# Single-scattering loss of channelling in a thin surface oxide

An ion beam aligned with a crystal axis can lose that alignment in a disordered layer on the surface. For the potential $V(r)=C/r^2$, the cross-section for deflection beyond a critical angle $\psi_c$ is

$$
\sigma=\frac{\pi^2 C}{2E\psi_c},
$$

where $E$ is the kinetic energy of the ion. A layer with areal densities $n_i$ of atoms of species $i$ then removes the fraction

$$
F=1-\exp\Big(-\sum_i n_i\sigma_i\Big)
$$

of the aligned beam. This page derives both formulas and their energy dependence, then applies them to boron entering silicon through an oxide.

## 1. Premises and conventions

1. The beam is parallel to a crystal axis that lies along the surface normal. An ion's deflection in the oxide is therefore its angle to the axis when it enters the crystal.
2. The atoms of the oxide sit at independent random positions. The numbers of atoms per unit area, $n_i$, are fixed.
3. Ion and atom repel each other through $V_i(r)=C_i/r^2$ with $C_i>0$. Collisions are elastic, and the ion is lighter than the atom it hits.
4. The ion energy $E$ is taken as constant throughout the oxide.
5. An ion counts as lost if at least one collision deflects it by more than $\psi_c$. Section 5 replaces this rule by one for the total deflection.

Angles are in radians and are measured in the laboratory frame. The energy $E=mv^2/2$ is the laboratory energy of an ion of mass $m$ and speed $v$. The impact parameter $b$ is the distance at which the undeflected path would pass the atom.

## 2. Deflection in one collision

Let the undeflected path run along $z$, with the atom at $z=0$ and at the transverse distance $b$. Their separation is $r=\sqrt{b^2+z^2}$. To first order in $V$, the force may be evaluated on this straight path, with constant speed and with the atom at rest. Changes of the path, of the speed and of the atom's position are themselves proportional to $V$, so they alter the transverse momentum at second order.

The transverse force is $-\partial V/\partial b$. With $dt=dz/v$, the transverse momentum gained is

$$
\Delta p=-\frac1v\frac{d}{db}\int_{-\infty}^{\infty}V\big(\sqrt{b^2+z^2}\big)\,dz .
$$

Division by the initial momentum $mv$ gives the small deflection angle. Since $mv^2=2E$,

$$
\psi(b)=-\frac{1}{2E}\frac{d}{db}\int_{-\infty}^{\infty}V\big(\sqrt{b^2+z^2}\big)\,dz. \tag{1}
$$

For the inverse-square potential the integral is elementary:

$$
\int_{-\infty}^{\infty}\frac{C}{b^2+z^2}\,dz
=\frac{C}{b}\Big[\arctan\frac zb\Big]_{-\infty}^{\infty}
=\frac{\pi C}{b}.
$$

Its derivative with respect to $b$ is $-\pi C/b^2$, so that

$$
\psi(b)=\frac{\pi C}{2Eb^2}. \tag{2}
$$

The deflection decreases with $b$. It exceeds $\psi_c$ when $b$ is smaller than the critical impact parameter

$$
b_c=\sqrt{\frac{\pi C}{2E\psi_c}} .
$$

All paths that pass through the disc of radius $b_c$ around the atom are deflected beyond $\psi_c$. The area of this disc is the cross-section:

$$
\sigma(\psi_c)=\pi b_c^2=\frac{\pi^2C}{2E\psi_c}. \tag{3}
$$

The dimensions agree: $C$ is an energy times an area, and $\psi_c$ is a pure number.

## 3. Check against the full orbit

The inverse-square potential also has a closed result for deflections of any size. It confirms equation (3) and supplies the next correction.

In the centre-of-mass frame, the energy of relative motion is $E_r=E\,M/(m+M)$, where $M$ is the mass of the atom. Conservation of energy and angular momentum gives the deflection $\theta$ in this frame. With $w=1/r$,

$$
\theta=\pi-2b\int_0^{w_0}\frac{dw}{\sqrt{1-(b^2+C/E_r)w^2}},
\qquad w_0=\frac{1}{\sqrt{b^2+C/E_r}} .
$$

The upper limit is the inverse distance of closest approach, where the square root vanishes. The substitution $w=w_0\sin\alpha$ turns the integral into $w_0\pi/2$. Hence

$$
\theta=\pi\left(1-\frac{b}{\sqrt{b^2+C/E_r}}\right). \tag{4}
$$

For large $b$ this becomes $\theta=\pi C/(2E_rb^2)$. The two frames are related by

$$
\tan\psi=\frac{\sin\theta}{\cos\theta+m/M}.
$$

For small angles $\psi=\theta M/(m+M)$. The mass factor cancels the one in $E_r$, and equation (2) follows with the laboratory energy $E$.

To keep the full angular dependence, multiply the frame relation by $\cos\psi\,(\cos\theta+m/M)$ and collect terms. This gives $\sin(\theta-\psi)=(m/M)\sin\psi$. For $m<M$, the centre-of-mass angle that belongs to $\psi_c$ is thus

$$
\theta_c=\psi_c+\arcsin\left(\frac mM\sin\psi_c\right).
$$

Put $u=\theta_c/\pi$. Equation (4) at the critical impact parameter reads $b/\sqrt{b^2+C/E_r}=1-u$. Squaring it and solving for $b^2$ yields

$$
\sigma_{\rm full}=\frac{\pi C}{E_r}\,\frac{(1-u)^2}{u(2-u)}. \tag{5}
$$

Equation (4) decreases steadily with $b$, and for $m<M$ the laboratory angle increases steadily with $\theta$. Close collisions, for which equation (2) is no longer a small-angle result, therefore do belong to the lost disc.

For small $u$, the last factor in equation (5) is $(1-3u/2)/(2u)$ to the order shown. With $\theta_c=(1+m/M)\psi_c$ to the same order,

$$
\sigma_{\rm full}=\frac{\pi^2C}{2E\psi_c}\left[1-\frac{3}{2\pi}\Big(1+\frac mM\Big)\psi_c+\dots\right].
$$

The leading term is equation (3). The first correction reduces the cross-section by a fraction proportional to $\psi_c$.

## 4. Loss in a layer of several species

Consider a large area $A$ of the oxide. It contains $n_iA$ atoms of species $i$. An ion crosses $A$ at some point, and each atom has a random position in $A$. The probability that the ion misses the disc $\sigma_i$ of one given atom is $1-\sigma_i/A$.

Because the positions are independent, the probabilities multiply. The chance of missing all discs of species $i$ is

$$
\left(1-\frac{\sigma_i}{A}\right)^{n_iA}\longrightarrow \exp(-n_i\sigma_i)
\qquad (A\to\infty).
$$

The factors for different species multiply as well. Define

$$
\Lambda=\sum_i n_i\sigma_i .
$$

This is the mean number of collisions per ion that exceed $\psi_c$. The surviving fraction is $\exp(-\Lambda)$, and the lost fraction is

$$
F=1-\exp(-\Lambda),\qquad
\Lambda=\frac{\pi^2}{2E\psi_c}\sum_i n_iC_i . \tag{6}
$$

For $\Lambda\ll1$, the expansion $F=\Lambda-\Lambda^2/2+\dots$ shows that the loss is proportional to the areal densities. The exponential accounts for overlapping discs: an ion that meets two of them is lost once.

## 5. What small deflections add

Premise 5 ignores two kinds of path. Several deflections below $\psi_c$ can add up to more than $\psi_c$, and a later deflection can turn a lost ion back towards the axis. For the inverse-square potential, both effects can be summed in closed form within the small-angle law (2).

Treat each deflection as a vector in the plane of small angles, with random direction. By equation (3), the mean number of collisions with deflection above $\psi$ is $\Lambda\psi_c/\psi$. Its negative derivative gives the mean number per unit angle:

$$
\nu(\psi)=\frac{\Lambda\psi_c}{\psi^2}.
$$

The total deflection $\boldsymbol\Psi$ is a sum of independent vectors whose number follows Poisson statistics. Its characteristic function at wave vector $\mathbf k$ is

$$
\big\langle e^{i\mathbf k\cdot\boldsymbol\Psi}\big\rangle
=\exp\left(-\int_0^\infty\big[1-J_0(k\psi)\big]\nu(\psi)\,d\psi\right),
$$

where the Bessel function $J_0$ comes from the average over directions. Set $x=k\psi$. Integration by parts then gives

$$
\int_0^\infty\frac{1-J_0(x)}{x^2}\,dx=\int_0^\infty\frac{J_1(x)}{x}\,dx=1 .
$$

The boundary terms vanish because $1-J_0(x)$ starts as $x^2/4$ and stays bounded. The characteristic function is therefore $\exp(-\gamma k)$ with $\gamma=\Lambda\psi_c$. The inverse transform in two dimensions yields the density of total deflections per unit area of the angular plane:

$$
f(\Psi)=\frac{1}{2\pi}\int_0^\infty kJ_0(k\Psi)e^{-\gamma k}\,dk
=\frac{\gamma}{2\pi(\gamma^2+\Psi^2)^{3/2}} .
$$

The fraction that leaves the oxide at an angle above $\psi_c$ is

$$
G=\int_{\psi_c}^{\infty}2\pi\Psi f(\Psi)\,d\Psi
=\frac{\gamma}{\sqrt{\gamma^2+\psi_c^2}}
=\frac{\Lambda}{\sqrt{1+\Lambda^2}}. \tag{7}
$$

For small $\Lambda$, $G=\Lambda-\Lambda^3/2+\dots$. The results $F$ and $G$ share the leading term $\Lambda$ and differ by $G-F=\Lambda^2/2+\dots$. In a thin layer, the leading loss is thus due to single collisions. At the next order, added deflections outweigh returns to the axis.

## 6. Energy dependence

At fixed $C$, equation (3) gives $\sigma\propto1/(E\psi_c)$. The critical angle also depends on energy, which weakens the decrease of $\sigma$. If $\psi_c\propto E^{-1/4}$, then

$$
\sigma\propto E^{-1}E^{1/4}=E^{-3/4}. \tag{8}
$$

A simple model of an atomic row shows which premise leads to this exponent. Let the row have spacing $d$ and an averaged potential $U(\rho)=B/\rho^q$ at distance $\rho$, with $B>0$. An ion at a small angle $\psi$ to the row has transverse kinetic energy $E\psi^2$. If it heads straight for the row from a region where $U$ can be set to zero, it turns back at the distance $\rho_m$ given by

$$
E\psi^2=\frac{B}{\rho_m^q}.
$$

The row acts through its averaged potential if the ion passes at least about one atom while it is near $\rho_m$. The time spent there is of order $\rho_m/(v\psi)$, and the time per atom is $d/v$. Take as the limiting condition $\rho_m=\lambda\psi_cd$ with a constant $\lambda$. Substitution gives

$$
\psi_c^{\,q+2}=\frac{B}{E(\lambda d)^q},
\qquad
\psi_c\propto E^{-1/(q+2)},
\qquad
\sigma\propto E^{-(q+1)/(q+2)} .
$$

The choice $q=2$ produces $\psi_c\propto E^{-1/4}$ and equation (8). It corresponds to an atomic potential $D/r^3$ near $\rho_m$, because averaging that potential along the row gives $2D/(d\rho^2)$. If $C/r^2$ held near $\rho_m$ too, the average would be $\pi C/(d\rho)$, so $q=1$, and the cross-section would scale as $E^{-2/3}$. Equation (8) therefore combines an inverse-square law near $b_c$ in the oxide with a steeper law near $\rho_m$ in the crystal.

The lost fraction follows the power law of $\sigma$ in the limit $\Lambda\to0$. For any $\Lambda$, differentiation of equation (6) with $\Lambda\propto E^{-3/4}$ gives the local exponent

$$
\frac{d\ln F}{d\ln E}=-\frac34\,\frac{\Lambda}{e^\Lambda-1}. \tag{9}
$$

## 7. Strength of the potential

The constant $C$ can be tied to a screened Coulomb potential. Let ion and atom have atomic numbers $Z_1$ and $Z_i$, and let the model potential be

$$
V_s(r)=\frac{A_i}{r}e^{-r/a_i},\qquad
A_i=\frac{Z_1Z_iq_e^2}{4\pi\varepsilon_0},
$$

with elementary charge $q_e$ and screening length $a_i$. The product $r^2V_s=A_ire^{-r/a_i}$ has its maximum at $r=a_i$. The inverse-square potential that touches $V_s$ there, with equal value and slope, has

$$
C_i=A_ia_ie^{-1}. \tag{10}
$$

The replacement can be tested on the deflection itself. The integral of $V_s$ along the straight path is $2A_iK_0(b/a_i)$, where $K_0$ is a modified Bessel function. Since $K_0'=-K_1$, equation (1) gives

$$
\psi_s(b)=\frac{A_i}{Ea_i}K_1\!\left(\frac b{a_i}\right). \tag{11}
$$

Solving $\psi_s(b)=\psi_c$ for $b$ gives a cross-section $\pi b^2$ without the inverse-square replacement.

## 8. Illustration: boron through an oxide on silicon

Boron ions of 10 keV enter silicon through 1 nm of SiO₂. The model oxide has an assumed density of 2.2 × 10²² formula units per cm³. Each unit contributes one silicon and two oxygen atoms, so

$$
n_{\rm Si}=N_ft,\qquad n_{\rm O}=2N_ft .
$$

The critical angle at this energy is assumed to be 0.1 rad. The assumed screening lengths are 0.16 Å for B–Si and 0.18 Å for B–O. The atomic numbers are 5 for boron, 8 for oxygen and 14 for silicon. Equations (10) and (3) give:

| Quantity | B–Si | B–O |
|---|---|---|
| $n_i$ (cm⁻²) | 2.20 × 10¹⁵ | 4.40 × 10¹⁵ |
| $C_i$ (eV Å²) | 59.3 | 38.1 |
| $b_c$ (Å) | 0.305 | 0.245 |
| $\sigma_i$ (Å²) | 0.293 | 0.188 |
| $n_i\sigma_i$ | 0.0644 | 0.0828 |

The sum of the last row is $\Lambda=$ 0.147. Oxygen supplies more than half of it: its smaller cross-section is outweighed by its doubled areal density. Equation (6) then gives the lost fraction

$$
F=1-e^{-\Lambda},
$$

which is **13.7 %** of the aligned beam. With $\psi_c\propto E^{-1/4}$, equation (9) gives a local energy exponent of −0.696 for this loss.

Three changes to the model, each made separately, show how the result depends on its premises. For the full orbit, the masses are 11 amu for boron, 16 amu for oxygen and 28 amu for silicon.

| Treatment | Lost fraction (%) |
|---|---|
| Single scattering, equations (3) and (6) | 13.7 |
| Full orbit, equation (5) in place of (3) | 12.8 |
| Exponential screening, equation (11) in place of (2) | 14.3 |
| Total deflection, equation (7) in place of (6) | 14.6 |

Each change shifts the loss by less than a tenth of its value. The full orbit lowers it; exponential screening and the summation of deflections raise it. These percentages belong to the model oxide with its assumed density, screening lengths and critical angle.

The step from single collisions to the total deflection, from equation (6) to equation (7), is plotted against the oxide thickness, together with the shared leading term $\Lambda$. The ion energy is held at 10 keV and the critical angle at 0.1 rad, with the density and screening lengths as above. The three curves merge in thin layers; as the thickness grows, both lost fractions fall below the straight line $\Lambda$, and $G$ rises above $F$.

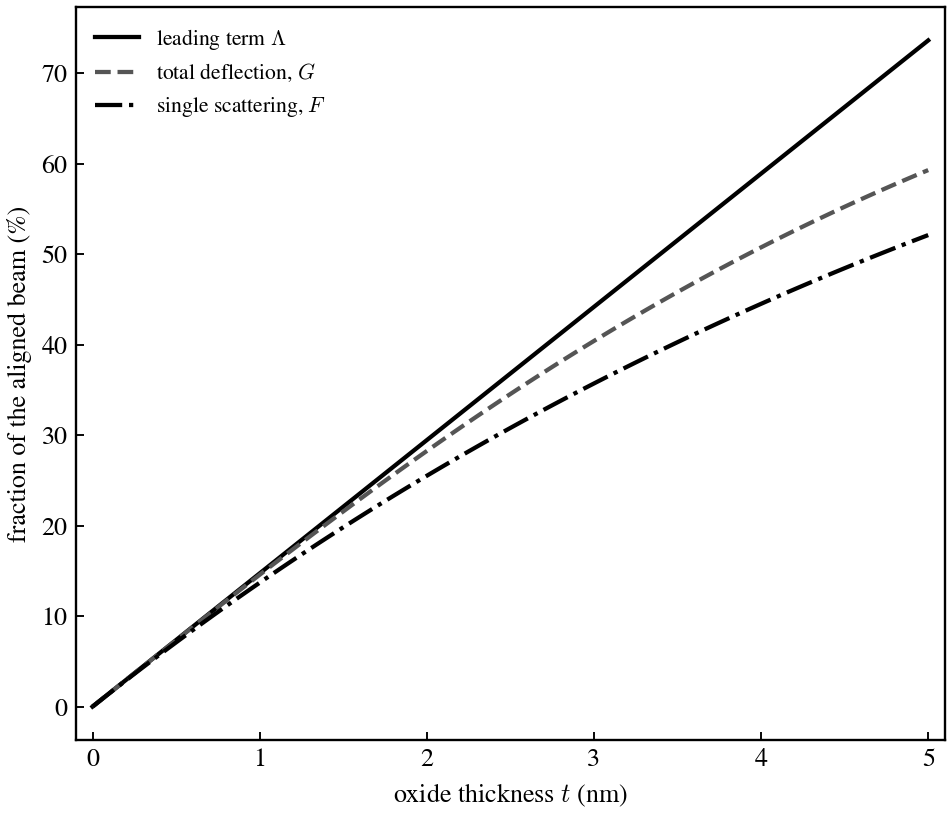

For a dose $D$ delivered in the aligned direction, the model gives $De^{-\Lambda}$ as the part that enters the crystal without a single deflection beyond $\psi_c$. Since $\Lambda$ is proportional to the oxide thickness at fixed composition and density, a change $\delta t$ of the thickness multiplies this part by $\exp(-\Lambda\,\delta t/t)$.